# Independent electron pairs: seven problems in the margin

**Conventions.** The Hamiltonian $H$ has one- and two-electron terms and acts in a finite orthonormal basis of real canonical Hartree–Fock spin orbitals with energies $\varepsilon_p$. The indices $i,j,k,l$ mark orbitals occupied in the reference determinant $\Phi_0$, and $a,b,c,d$ mark virtual ones. Integrals are $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, with electron 1 in the first orbital on each side. A double excitation is $\Phi_{ij}^{ab}=a_a^\dagger a_b^\dagger a_ja_i\Phi_0$.

Put $E_0=\langle\Phi_0|H|\Phi_0\rangle$ and $\bar H=H-E_0$. The correlation energy $E_c$ is the lowest eigenvalue of $\bar H$ in full configuration interaction (CI). The ground state is taken to overlap $\Phi_0$, and the coefficient of $\Phi_0$ is set to 1.

## 1. At "a separate CI for each pair"

**Problem.** Show that $E_c$ is a sum over occupied pairs. Then derive the equations of the independent electron pair approximation (IEPA), in which each pair takes its coefficients from a CI in the space of $\Phi_0$ and its own doubles.

**Solution.** Project $\bar H\Psi=E_c\Psi$ on $\Phi_0$. Singles drop out by Brillouin's theorem, and triples and higher excitations by the Slater–Condon rules. What remains is

$$E_c=\sum_{i<j}\sum_{a<b}\langle ij\|ab\rangle\,c_{ij}^{ab}.$$

The division into pairs thus holds in full CI, and the approximation enters through the coefficients. For one pair take

$$\Psi_{ij}=\Phi_0+\sum_{a<b}c_{ij}^{ab}\,\Phi_{ij}^{ab}.$$

Collect the coefficients in a vector $\mathbf c_{ij}$ and the integrals $\langle ij\|ab\rangle$ in a vector $\mathbf g_{ij}$. Let $\mathbf H_{ij,kl}$ be the block of $H$ between the doubles of the pairs $ij$ and $kl$. Projecting the eigenvalue problem, with eigenvalue $E_0+e_{ij}$, on $\Phi_0$ and on the pair's doubles gives

$$e_{ij}=\mathbf g_{ij}^{\mathsf T}\mathbf c_{ij},\qquad(\mathbf H_{ij,ij}-E_0-e_{ij})\,\mathbf c_{ij}=-\mathbf g_{ij}.\tag{1}$$

The IEPA correlation energy is defined as $E_{\rm IEPA}=\sum_{i<j}e_{ij}$, with the lowest root taken for each pair.

## 2. At "the lowest root"

**Problem.** Drop the pair labels and assume that $\mathbf D=\mathbf H_{ij,ij}-E_0$ is positive definite. Locate the lowest root of (1).

**Solution.** For $e\le0$ the matrix $\mathbf D-e$ is invertible, so $\mathbf c$ can be eliminated:

$$e=-\mathbf g^{\mathsf T}(\mathbf D-e)^{-1}\mathbf g=-\sum_n\frac{\gamma_n^2}{\delta_n-e}.\tag{2}$$

Here $\delta_n>0$ are the eigenvalues of $\mathbf D$, and $\gamma_n$ are the components of $\mathbf g$ along its eigenvectors. If $\mathbf g=0$, the lowest root is $e=0$.

Otherwise, as $e$ runs from $-\infty$ to 0, the left side rises to 0 while the right side falls from 0 to $-\mathbf g^{\mathsf T}\mathbf D^{-1}\mathbf g$. The two sides cross once, and

$$-\mathbf g^{\mathsf T}\mathbf D^{-1}\mathbf g<e<0.\tag{3}$$

Deleting $e$ from the denominator therefore lowers the pair energy.

## 3. At "to first order"

**Problem.** Write $H(\lambda)=H_0+\lambda V$, with $H_0=\sum_p\varepsilon_pa_p^\dagger a_p$ and $V=H-H_0$. Assume that every virtual level lies above every occupied one, so that

$$d_{ij}^{ab}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j>0.$$

Obtain the second-order Møller–Plesset (MP2) and Epstein–Nesbet (EN) pair energies from (1), and relate their denominators.

**Solution.** Since $H_0$ is diagonal in the determinants, $\mathbf g$ becomes $\lambda\mathbf g$ and $\mathbf D$ becomes $\mathbf d+\lambda\mathbf W$. The diagonal matrix $\mathbf d$ holds the $d_{ij}^{ab}$, and $\mathbf W$ is the pair's block of $V-\langle\Phi_0|V|\Phi_0\rangle$. By (2), $e$ is of order $\lambda^2$, so

$$(\mathbf D-e)^{-1}=\mathbf d^{-1}-\lambda\,\mathbf d^{-1}\mathbf W\mathbf d^{-1}+O(\lambda^2).$$

With $\mathbf t=\mathbf d^{-1}\mathbf g$ this gives $\mathbf c=-\lambda\mathbf t+O(\lambda^2)$ and

$$e=-\lambda^2\,\mathbf g^{\mathsf T}\mathbf t+\lambda^3\,\mathbf t^{\mathsf T}\mathbf W\mathbf t+O(\lambda^4).\tag{4}$$

"First order" refers to the coefficients, and the energy they give is of second order. The $e$ in the denominator of (2) first contributes at order $\lambda^4$. The leading term of (4) at $\lambda=1$ is

$$e_{ij}^{\rm MP2}=-\sum_{a<b}\frac{\langle ij\|ab\rangle^2}{d_{ij}^{ab}}.\tag{5}$$

If instead $e$ and the off-diagonal elements of $\mathbf D$ are deleted from the right side of (2), the result is

$$e_{ij}^{\rm EN}=-\sum_{a<b}\frac{\langle ij\|ab\rangle^2}{D_{ij}^{ab}},\qquad D_{ij}^{ab}=\langle\Phi_{ij}^{ab}|\bar H|\Phi_{ij}^{ab}\rangle.\tag{6}$$

This is the second-order energy when the unperturbed operator is the diagonal of $H$ in the determinant basis. Expanded in $\lambda$, it reproduces the $\lambda^2$ term of (4) and the part of the $\lambda^3$ term that comes from the diagonal of $\mathbf W$.

To relate the denominators, remove $i$ and $j$ from $\Phi_0$. The energy changes by $-\varepsilon_i-\varepsilon_j+\langle ij\|ij\rangle$, because both orbital energies contain the mutual repulsion. Adding $a$ and $b$ brings $\varepsilon_a+\varepsilon_b+\langle ab\|ab\rangle$, less the interactions with the two removed electrons, which $\varepsilon_a$ and $\varepsilon_b$ still contain. Hence

$$\begin{aligned}D_{ij}^{ab}=d_{ij}^{ab}&+\langle ij\|ij\rangle+\langle ab\|ab\rangle\\&-\langle ia\|ia\rangle-\langle ib\|ib\rangle-\langle ja\|ja\rangle-\langle jb\|jb\rangle.\end{aligned}\tag{7}$$

## 4. At "separated pairs add"

**Problem.** Let $H=\sum_AH_A$ describe fragments with no interaction or electron transfer between them, and let the ground state have two electrons on each. Assume that every orbital is localised on one fragment and that no fragment's ground state contains single excitations. Show that $E_{\rm IEPA}=E_c$, and explain why (1) contains $e_{ij}$ in place of $E_c$.

**Solution.** If $i$ and $j$ lie on different fragments, localisation gives $\mathbf g_{ij}=0$, so $e_{ij}=0$. If both lie on $A$, the doubles that couple to $\Phi_0$ stay on $A$. Two electrons admit no triples, and singles are absent by assumption. The pair CI therefore contains the ground state of $H_A$, and its root $e_A$ is the fragment's correlation energy. The total ground state is the antisymmetrised product of the fragment states, so

$$E_c=\sum_Ae_A=E_{\rm IEPA}.$$

This product contains quadruples whose coefficients are products of double coefficients from two fragments. Projecting the full CI equation on the doubles of $A$ gives

$$\mathbf g_A+\mathbf D_A\mathbf c_A+\mathbf c_A\sum_{B\ne A}\mathbf g_B^{\mathsf T}\mathbf c_B=E_c\,\mathbf c_A.$$

The sum comes from the quadruples and equals $E_c-e_A$. It cancels all of $E_c$ except $e_A$, which leaves (1). The shift $e_{ij}$ thus accounts for the quadruples that make the energy additive.

## 5. At "no upper bound"

**Problem.** Find what the variational principle says about $E_{\rm IEPA}$, and find the leading term of $E_c-E_{\rm IEPA}$ under the premises of Problem 3.

**Solution.** Each $e_{ij}$ is the Rayleigh quotient of its own function $\Psi_{ij}$, so $e_{ij}\ge E_c$. For $P$ pairs these inequalities add to $E_{\rm IEPA}\ge PE_c$. Since $E_c$ is negative, this leaves room for $E_{\rm IEPA}<E_c$ when $P>1$.

The first-order wavefunction of the whole system consists of doubles with coefficients $-\mathbf t_{ij}$. Its second-order energy is the sum of (5). Its third-order Rayleigh–Schrödinger energy is the quadratic form of $V-\langle\Phi_0|V|\Phi_0\rangle$ over all these doubles, whereas (4) supplies the blocks within each pair. Between different pairs $H_0$ has no elements, so

$$E_c-E_{\rm IEPA}=\lambda^3\sum_{(ij)\ne(kl)}\mathbf t_{ij}^{\mathsf T}\mathbf H_{ij,kl}\mathbf t_{kl}+O(\lambda^4),\tag{8}$$

where each couple of distinct pairs is counted in both orders. If the sum is positive, IEPA lies below $E_c$ for small $\lambda>0$.

Call two pairs *semi-joint* if they share one spin orbital and *disjoint* if they share none. For $j\ne k$ and $b\ne c$, the semi-joint doubles $\Phi_{ij}^{ab}$ and $\Phi_{ik}^{ac}$ are the single excitations $j\to b$ and $k\to c$ of the same determinant $\Phi_i^a$. The Slater–Condon rules then give

$$\langle\Phi_{ij}^{ab}|H|\Phi_{ik}^{ac}\rangle=\langle kb\|cj\rangle.\tag{9}$$

## 6. At "the 2p shell of F⁻"

**Problem.** Model the ion by six electrons outside a frozen $1s^22s^2$ core. Each of the six 2p spin orbitals $i$ has one virtual partner $i'$, with the same angular and spin factors and an orthogonal radial function. Assume one-electron energies 0 for $i$ and $\Delta$ for $i'$, and assume the interaction

$$v(1,2)=U+\kappa\,x(1)\,x(2),$$

where the one-electron operator $x$ interchanges $i$ and $i'$. The assumed parameters are $\Delta=$ 30 eV, $U=$ 20 eV and $\kappa=$ 2 eV, which satisfy $\Delta>3\kappa>0$. All energies below belong to this model. Find its IEPA, EN and MP2 energies.

**Solution.** Let $N'$ count the electrons in the primed shell, and let $X$ be the sum of $x$ over the six electrons. Since $x^2=1$, the products $x(1)x(2)$ of the 15 electron pairs add to $(X^2-6)/2$. This has zero expectation value in $\Phi_0$, so $E_0=15U$ and

$$\bar H=\Delta N'+\tfrac12\kappa\,(X^2-6).\tag{10}$$

Because $X^2\ge0$, the doubles have $\mathbf D\ge2\Delta-3\kappa>0$, as Problem 2 requires.

For distinct orbitals $\langle pq\|pq\rangle=U$, except that $\langle ii'\|ii'\rangle=U-\kappa$. The Fock matrix is diagonal, since $x$ has no elements within the occupied shell. Its elements are $\varepsilon_i=5U$ and $\varepsilon_{i'}=\Delta+6U-\kappa$, so every MP2 denominator is

$$d=2(\Delta+U-\kappa).$$

The Hamiltonian conserves the number of electrons in each couple $\{i,i'\}$. The pair $ij$ therefore couples to the single determinant $\Phi_{ij}^{i'j'}$, with $\langle ij\|i'j'\rangle=\kappa$. Equation (7) gives

$$D=d+2U-2(U-\kappa)-2U=2\Delta.$$

Equations (1) reduce to $e=\kappa c$ and $(2\Delta-e)c=-\kappa$, that is, $e^2-2\Delta e-\kappa^2=0$. Summing the negative root, and likewise (6) and (5), over the 15 equal pairs gives

$$E_{\rm IEPA}=15\left(\Delta-\sqrt{\Delta^2+\kappa^2}\right),$$

$$E_{\rm EN}=-\frac{15\kappa^2}{2\Delta},\qquad E_{\rm MP2}=-\frac{15\kappa^2}{2(\Delta+U-\kappa)}.$$

## 7. At "many semi-joint pairs"

**Problem.** For the F⁻ model, evaluate (8), find $E_c$, and determine how much of the IEPA error is removed by restoring the semi-joint couplings.

**Solution.** A pair has $2\times4=8$ semi-joint partners and $\binom42=6$ disjoint ones. By (9), each semi-joint coupling is $\langle kj'\|k'j\rangle=\kappa$. The doubles of disjoint pairs differ here in four spin orbitals and do not couple. With $t=\kappa/d$ and $15\times8$ equal terms, (8) becomes

$$E_c-E_{\rm IEPA}=\frac{120\kappa^3}{d^2}\,\lambda^3+O(\lambda^4),$$

which is positive for small $\lambda>0$.

For $\lambda=1$, let $|n\rangle$ be the normalised sum of the $\binom6n$ determinants made from $\Phi_0$ by $n$ of the commuting promotions $a_{i'}^\dagger a_i$. Each determinant with $n+1$ promotions has $n+1$ parents. Including the normalisation,

$$X|n\rangle=\sqrt{(n+1)(6-n)}\,|n+1\rangle+\sqrt{n(7-n)}\,|n-1\rangle.$$

Applying this twice shows that $n=0,2,4,6$ span an invariant subspace of (10), in which

$$\bar H=\begin{pmatrix}0&\sqrt{15}\,\kappa&0&0\\\sqrt{15}\,\kappa&2\Delta+8\kappa&6\kappa&0\\0&6\kappa&4\Delta+8\kappa&\sqrt{15}\,\kappa\\0&0&\sqrt{15}\,\kappa&6\Delta\end{pmatrix}.\tag{11}$$

The orthogonal complement has no component along $\Phi_0$, so there $N'\ge1$ and $\bar H\ge\Delta-3\kappa>0$. The lowest eigenvalue of (11) is negative and is therefore $E_c$.

The $8\kappa$ beside $2\Delta$ is the coupling to the eight semi-joint partners. Restoring it in the pair equation, with equal coefficients for all pairs, gives $(2\Delta+8\kappa-e)c=-\kappa$. With $e=\kappa c$ the total is

$$E_{\rm sj}=15\left(\Delta+4\kappa-\sqrt{(\Delta+4\kappa)^2+\kappa^2}\right).$$

| Treatment | Correlation energy (eV) | Percentage of $E_c$ |
|---|---|---|
| MP2 pairs | -0.6250 | 78.9 |
| EN pairs | -1.0000 | 126.2 |
| IEPA | -0.9989 | 126.1 |
| Semi-joint couplings restored | -0.7889 | 99.6 |
| Full CI | -0.7922 | 100 |

The EN sum lies below IEPA, as (3) requires when each pair has one coupled double. The MP2 sum lies above $E_c$, but it depends on $U$, which is absent from (10). For $U=0$ it would be -1.0714 eV, below the unchanged $E_c$, so it is no upper bound either.

IEPA lies 0.207 eV below the full CI energy and overestimates the magnitude of the model's correlation energy by 26%. Restoring the semi-joint couplings removes 98% of this error.

Compared with full CI, the IEPA and EN sums overshoot more and more as the coupling $\kappa$ grows, whereas $E_{\rm sj}$ stays close to $E_c$. The plot shows each energy as a percentage of $E_c$ at fixed $\Delta=$ 30 eV and $U=$ 20 eV, so a curve above the full CI line means an energy below $E_c$. The MP2 sum recovers too little at weak coupling and too much at strong coupling.

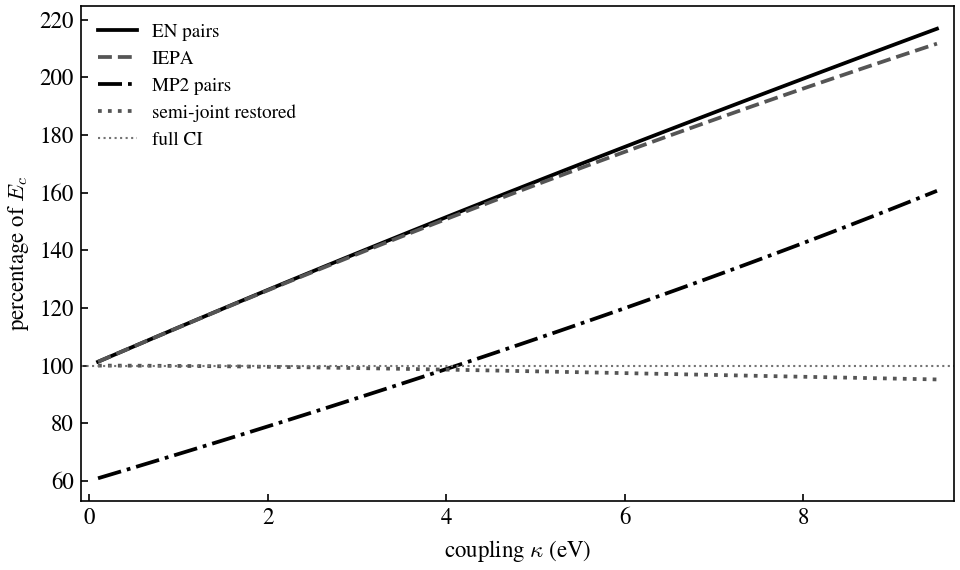

